Dear colleague,

Under the three premises below, a supply that is raised in proportion to the ageing it compensates drives that ageing to a divergence at a finite time. I shall derive this time, show in what sense it limits compensated operation, and express it through the quantities that you obtain from a constant-voltage stress.

Let $D\ge 0$ be the magnitude of the threshold-voltage shift of a representative transistor, $V$ the magnitude of the supply voltage, which I take to be the stress voltage on its gate, and $t$ the time counted from the fresh state $D=0$. The temperature is fixed and the bias is applied without interruption.

My first premise is that at any constant supply $V\ge V_0$ the shift is
\begin{equation}
D=C\,e^{g(V-V_0)}\,t^{p},
\label{eq:const}
\end{equation}
where $V_0$ is the initial supply. The amplitude $C>0$, in volts per (second)$^p$, the voltage acceleration $g>0$, in inverse volts, and the exponent $0<p<1$ are constants.

The second premise is that $D$ is continuous in time and that, for $D>0$, its rate is set by the present shift and the present voltage:
\begin{equation}
\frac{dD}{dt}=f(D,V).
\label{eq:state}
\end{equation}
Two transistors with the same $D$ therefore age alike from then on under the same supply, whatever their histories.

The third premise is that a controller adjusts the supply continuously and without delay according to
\begin{equation}
V=V_0+kD,
\label{eq:control}
\end{equation}
with a constant dimensionless gain $k>0$. If the fresh threshold has magnitude $V_T$, the gate overdrive is $V-V_T-D=V_0-V_T+(k-1)D$, so $k=1$ holds the overdrive constant. By the ideal model I mean these three premises, taken to hold for all $D\ge0$ and $V\ge V_0$, with no ceiling on the supply.

The first two premises determine $f$. At constant $V$, differentiation of (\ref{eq:const}) gives $dD/dt=pD/t$. The curve (\ref{eq:const}) passes each positive value of $D$ once, at the time $t=(D/C)^{1/p}\,e^{-g(V-V_0)/p}$. Eliminating $t$ between these two relations gives
\begin{equation}
f(D,V)=p\,C^{1/p}\,D^{1-1/p}\,e^{g(V-V_0)/p}.
\label{eq:rate}
\end{equation}
Every pair with $D>0$ and $V\ge V_0$ lies on one of the constant-voltage curves, and by the second premise the rate at that pair is the same when the supply varies. Equation (\ref{eq:rate}) thus holds for a varying supply too. Notice that the voltage coefficient of the rate at fixed shift is $g/p$, while that of the shift at fixed time is $g$.

Because $p<1$, the rate (\ref{eq:rate}) is singular at $D=0$. To remove the singularity I introduce the equivalent age $u=(D/C)^{1/p}$, which is the time needed to reach the shift $D$ at the fixed supply $V_0$. Since $du/dD=C^{-1/p}D^{1/p-1}/p$, the chain rule gives
\begin{equation}
\frac{du}{dt}=e^{g(V-V_0)/p},\qquad u(0)=0.
\label{eq:age}
\end{equation}
For a piecewise continuous supply history this integrates to
\begin{equation}
D(t)=C\left[\int_0^t e^{g[V(t')-V_0]/p}\,dt'\right]^{p},
\label{eq:history}
\end{equation}
which returns (\ref{eq:const}) when $V$ is constant. It also gives you a test of the second premise. The integral is additive, so two stresses that separately produce shifts $D_1$ and $D_2$ on fresh devices must, when applied one after the other in either order, produce the shift $(D_1^{1/p}+D_2^{1/p})^{p}$.

Now I close the loop. Define an exponent $n$, a dimensionless shift $y$ and a time scale $\tau$ by
\begin{equation}
n=\frac1p,\qquad y=\frac{gkD}{p},\qquad \tau=\left(\frac{p}{gkC}\right)^{1/p}.
\label{eq:scales}
\end{equation}
Then $D/C=\tau^{p}y$, so $u=\tau y^{n}$. The control law (\ref{eq:control}) makes the exponent in (\ref{eq:age}) equal to $y$, and that equation becomes
\begin{equation}
n\tau\,y^{n-1}\,\frac{dy}{dt}=e^{y}.
\label{eq:loop}
\end{equation}
Multiplying by $e^{-y}$ and integrating from $y=0$ at $t=0$ gives the time at which a given shift is reached:
\begin{equation}
t(y)=n\tau\int_0^{y}x^{n-1}e^{-x}\,dx=n\tau\,\gamma(n,y),
\label{eq:time}
\end{equation}
where the integral defines the lower incomplete gamma function $\gamma(n,y)$. The integrand is positive, so $t(y)$ increases strictly and can be inverted. Every solution that starts from the fresh state satisfies (\ref{eq:time}), and the inverse is therefore the unique solution.

As $y\to\infty$ the integral converges to Euler's gamma function $\Gamma(n)$. With $n\Gamma(n)=\Gamma(1+n)$, the time $t(y)$ tends to the finite value
\begin{equation}
t^{*}=\tau\,\Gamma(1+n)=C^{-1/p}\,\Gamma\!\left(1+\frac1p\right)\left(\frac{p}{gk}\right)^{1/p}.
\label{eq:tstar}
\end{equation}
The whole range $0\le D<\infty$ is traversed in the interval $0\le t<t^{*}$: in the ideal model the shift, and with it the supply, diverges at $t^{*}$. This happens for every positive gain, and $t^{*}\propto k^{-1/p}$ recedes to infinity as $k\to0$. Dividing (\ref{eq:time}) by (\ref{eq:tstar}) puts the trajectory in the form
\begin{equation}
\frac{t}{t^{*}}=P(n,y),\qquad P(n,y)=\frac{\gamma(n,y)}{\Gamma(n)}.
\label{eq:P}
\end{equation}

The shape of this trajectory follows from (\ref{eq:loop}). The rate is proportional to $y^{1-n}e^{y}$, whose logarithmic derivative with respect to $y$ is $1-(n-1)/y$. This is negative for $y<n-1$ and positive for $y>n-1$. Ageing therefore slows down at first, and it speeds up after an inflection at
\begin{equation}
D_i=\frac{1-p}{gk},\qquad t_i=t^{*}P(n,n-1).
\label{eq:inflection}
\end{equation}
For the final approach, subtract (\ref{eq:time}) from (\ref{eq:tstar}) and put $x=y+s$ in the remaining integral:
\begin{equation}
t^{*}-t=n\tau\,y^{n-1}e^{-y}\int_0^\infty\left(1+\frac{s}{y}\right)^{n-1}e^{-s}\,ds.
\label{eq:tail}
\end{equation}
The last integral tends to $1$ as $y\to\infty$ by dominated convergence, because for $y\ge1$ its integrand is bounded by the integrable function $(1+s)^{n-1}e^{-s}$. Taking logarithms and dividing by $y$ then shows that $y^{-1}\ln[\tau/(t^{*}-t)]\to1$. The divergence is logarithmic:
\begin{equation}
D\sim\frac{p}{gk}\,\ln\frac{\tau}{t^{*}-t}\qquad(t\to t^{*}).
\label{eq:log}
\end{equation}

To see that $t^{*}$ is an upper limit on compensated operation, keep the first two premises and allow any piecewise continuous supply that provides at least the required compensation, $V\ge V_0+kD$. Equation (\ref{eq:age}) now gives $du/dt\ge e^{y}$, that is, $n\tau y^{n-1}e^{-y}\,dy/dt\ge1$. Integration up to any time at which the shift is finite yields
\begin{equation}
t\le n\tau\,\gamma(n,y)<t^{*}.
\label{eq:bound}
\end{equation}
No such supply can maintain compensation up to $t^{*}$, and the law (\ref{eq:control}), which gives equality in the first relation, reaches each shift at the latest possible time.

Suppose next that the controller follows (\ref{eq:control}) but has a ceiling $V_m>V_0$. It reaches the ceiling at the shift $D_m=(V_m-V_0)/k$, and by (\ref{eq:P}) compensation ends at
\begin{equation}
t_m=t^{*}P(n,y_m)<t^{*},\qquad y_m=\frac{g(V_m-V_0)}{p}.
\label{eq:ceiling}
\end{equation}
For this result it suffices that the premises hold for $V_0\le V\le V_m$ and $D\le D_m$. Raising the ceiling brings $t_m$ towards $t^{*}$ but not beyond it. If the supply is held at $V_m$ after $t_m$, then $u$ grows linearly by (\ref{eq:age}), so the shift stays finite at every finite time while the supply falls short of $V_0+kD$.

Compare $t_m$ with the time $t_0=\tau y_m^{n}$ that you would project for the same shift $D_m$ at the fixed supply $V_0$. Substituting $x=y_m s$ in (\ref{eq:time}) gives
\begin{equation}
\frac{t_m}{t_0}=\int_0^1 n\,s^{n-1}e^{-y_m s}\,ds,
\qquad e^{-y_m}<\frac{t_m}{t_0}<1.
\label{eq:ratio}
\end{equation}
The bounds follow because the weight $ns^{n-1}$ integrates to $1$, so that the ratio is an average of $e^{-y_m s}$. The fixed-supply projection thus overestimates the time for which the voltage headroom lasts.

To project from your stress to use, let a constant stress $V_s>V_0$, applied to a fresh device for a time $t_s$, produce the shift $D_s$, with the first premise holding up to $V_s$. Equation (\ref{eq:const}) gives $C=D_s\,e^{-g(V_s-V_0)}\,t_s^{-p}$, and (\ref{eq:tstar}) becomes
\begin{equation}
t^{*}=t_s\,\Gamma\!\left(1+\frac1p\right)e^{g(V_s-V_0)/p}\left(\frac{p}{gkD_s}\right)^{1/p}.
\label{eq:projection}
\end{equation}
Differentiating its logarithm, with the other quantities on the right held fixed in each case, shows how small relative errors in the inputs propagate:
\begin{equation}
\frac{\partial\ln t^{*}}{\partial\ln D_s}=\frac{\partial\ln t^{*}}{\partial\ln k}=-\frac1p,
\qquad
\frac{\partial\ln t^{*}}{\partial\ln g}=\frac{g(V_s-V_0)-1}{p}.
\label{eq:sens}
\end{equation}

For the numerical illustration, take a model of HfO$_2$ FinFET logic with $p=0.2$ and an initial supply $V_0=0.75$~V. I assume $g=5$~V$^{-1}$, a gain $k=1$, a ceiling $V_m=0.85$~V, and a shift $D_s=40$~mV after $t_s=1000$~s at $V_s=1.1$~V. The results rest on these assumed values and belong to the model. I count a year as 31557600~s.

Here $n=5$ and $\Gamma(1+n)=5!$, and repeated integration by parts in (\ref{eq:time}) gives
\begin{equation}
P(5,y)=1-e^{-y}\left(1+y+\frac{y^2}{2!}+\frac{y^3}{3!}+\frac{y^4}{4!}\right).
\label{eq:five}
\end{equation}
The stress reading fixes $C=1.75$~mV\,s$^{-1/5}$, so that $\tau=0.200$ years and
\begin{equation}
t^{*}=24.0\ \mbox{years}.
\label{eq:number}
\end{equation}
By (\ref{eq:sens}), its logarithmic sensitivity is $-5$ to $D_s$ and to $k$, and 3.75 to $g$. The table follows the ideal trajectory, with the ceiling removed; its last column is the shift $Ct^{p}$ reached in the same time at the fixed supply $V_0$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Stage & $D$ (mV) & $V$ (V) & $t$ (years) & $Ct^{p}$ (mV)\\
\hline
Half of the headroom used & 50 & 0.800 & 0.219 & 40.7\\
Supply equal to $V_m$ & 100 & 0.850 & 2.61 & 66.9\\
Inflection & 160 & 0.910 & 8.91 & 85.5\\
Runaway & $\infty$ & $\infty$ & 24.0 & 104\\
\hline
\end{tabular}
\end{center}

With the ceiling in place, compensation ends at $t_m=2.61$ years, a fraction 0.109 of $t^{*}$, while the ageing is still slowing down. The fixed-supply projection to the same shift gives $t_0=19.5$ years, longer by a factor of 7.48. A service target of 10 years would therefore pass on that projection and fail in compensated operation. Solving (\ref{eq:ceiling}) for $V_m$ shows that this target needs a ceiling of 0.919~V, and by (\ref{eq:bound}) no ceiling, however high, lets the model meet a target at or beyond $t^{*}$.

The ceiling $V_m$ is varied in the figure, which shows $t_m$ and $t_0$ on a logarithmic scale for $p=0.2$, $V_0=0.75$~V, $g=5$~V$^{-1}$, $k=1$ and the same stress reading. The compensated time $t_m$ crosses the target of 10 years at 0.919~V and then levels off below $t^{*}=24.0$ years. The projection $t_0$ keeps growing as $(V_m-V_0)^5$, so the more headroom you allow, the larger the factor by which it overestimates the duration of compensation.

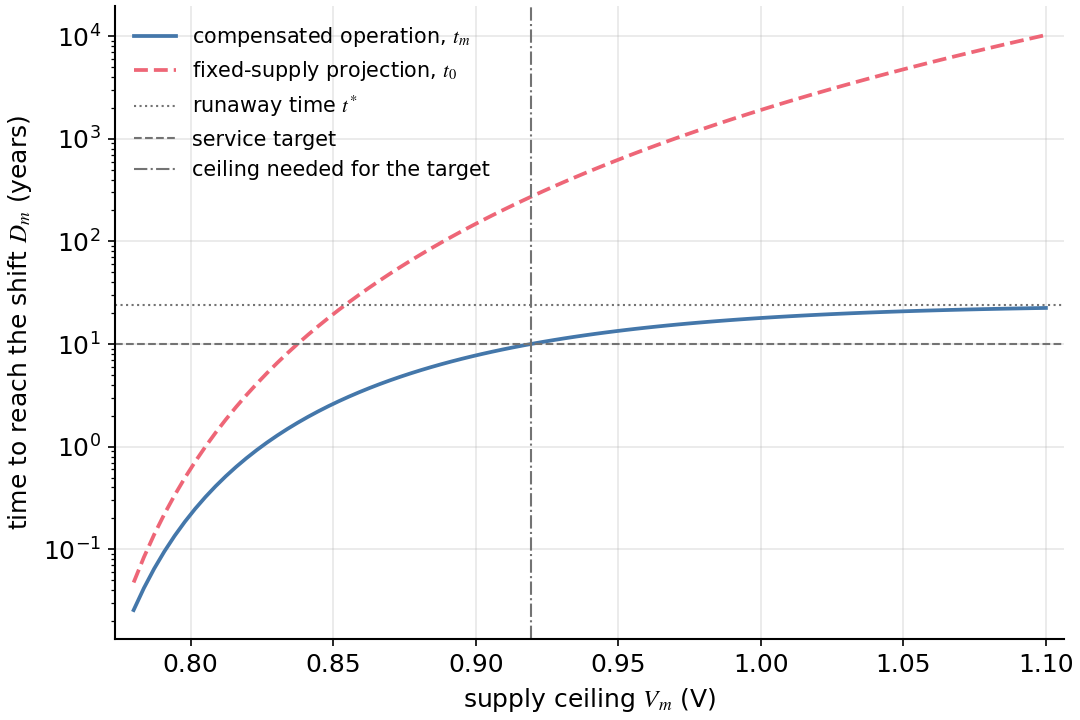

